## Oxidant in a polysilicon grain boundary of finite depth

**Model.** A vertical boundary slab of fixed width $w$ runs from the film surface, $z=0$, to a sealed bottom, $z=H$. The oxidant concentration $C(z)$ is steady and taken as uniform across $w$, with $C(0)=C_0$. Each of the two side walls consumes $k_sC$ per unit area and time. $J$ is the oxidant entering at $z=0$ per unit time and unit length of the boundary's surface trace.

The balance on a slice $dz$ gives

$$wD_g\,C''=2k_sC,\qquad l=\sqrt{\frac{wD_g}{2k_s}},\qquad C=Ae^{-z/l}+Be^{z/l}.$$

**Data.** All parameters are assumed: $w$ = 1 nm, $D_g$ = 10⁻⁹ cm²/s, undoped $k_s$ = 5 × 10⁻⁸ cm/s. Phosphorus is assumed to multiply $k_s$ by 3 and to leave $w$ and $D_g$ unchanged. The film is 100 nm thick.

For the doped boundary, $l$ = 183 nm, so $H<l$.

### Wrong attempt: its answer is wrong

1. $C$ must stay finite as $z\to\infty$, so $B=0$ and $A=C_0$.
2. Hence $C=C_0e^{-z/l}$ and $J=-wD_gC'(0)=wD_gC_0/l$.
3. Wrong answer for the doped film: $C(H)/C_0$ = 0.578 and $J/C_0$ = 5.48 × 10⁻¹² cm²/s.

### Symptom

The oxidant does not balance. The walls consume

$$\int_0^H 2k_sC_0e^{-z/l}\,dz=\frac{wD_gC_0}{l}\left(1-e^{-H/l}\right),$$

which is less than the $J$ of step 2. The missing fraction $e^{-H/l}$ = 0.578 of the inflow would have to leave through the sealed bottom.

### Faulty line

Step 1. The film ends at $z=H$, so finiteness at infinity is no condition on it. The condition that fixes $B$ is $C'(H)=0$.

### Mended derivation

Zero flux at the bottom gives $A=Be^{2H/l}$. With $A+B=C_0$,

$$B=\frac{C_0}{1+e^{2H/l}},\qquad C(z)=C_0\,\frac{\cosh[(H-z)/l]}{\cosh(H/l)}.$$

Therefore

$$\frac{C(H)}{C_0}=\frac{1}{\cosh(H/l)},\qquad J=\frac{wD_gC_0}{l}\tanh\frac{H}{l}.$$

The wall consumption $\int_0^H2k_sC\,dz$ now equals $J$.

Limits:

- $H/l\to\infty$ at fixed $z$: $C\to C_0e^{-z/l}$. In a deep boundary $l$ is the penetration length.
- $H/l\to0$: $J\to2k_sHC_0$, linear in $k_s$.

### Size of the error, doped film

| Quantity | Exponential (wrong) | Sealed film |
|---|---|---|
| $C(H)/C_0$ | 0.578 | 0.867 |
| $J/C_0$ (cm²/s) | 5.48 × 10⁻¹² | 2.73 × 10⁻¹² |

The exponential makes the inflow too large by a factor of 2.00 and puts the bottom concentration at 0.667 of its correct value.

Step 1 of the wrong attempt, which sets $B=0$, is set against the sealed-bottom condition $C'(H)=0$ in the plot of $C(z)/C_0$ for the doped film, with $H$ = 100 nm and $l$ = 183 nm. Both profiles start at the same surface value, but the sealed-film curve levels off at the bottom, while the exponential is still falling there.

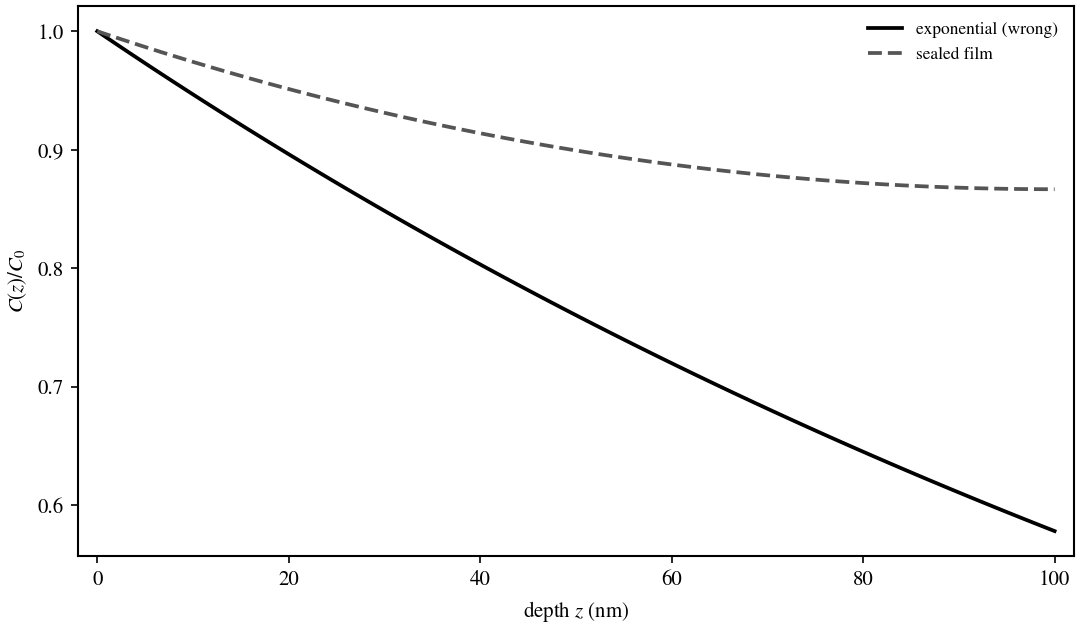

It also misjudges the doping. Undoped, $l$ = 316 nm. The wrong formula has $J\propto\sqrt{k_s}$, so phosphorus raises the inflow by a factor of 1.73. The sealed-film formula gives a factor of 2.82.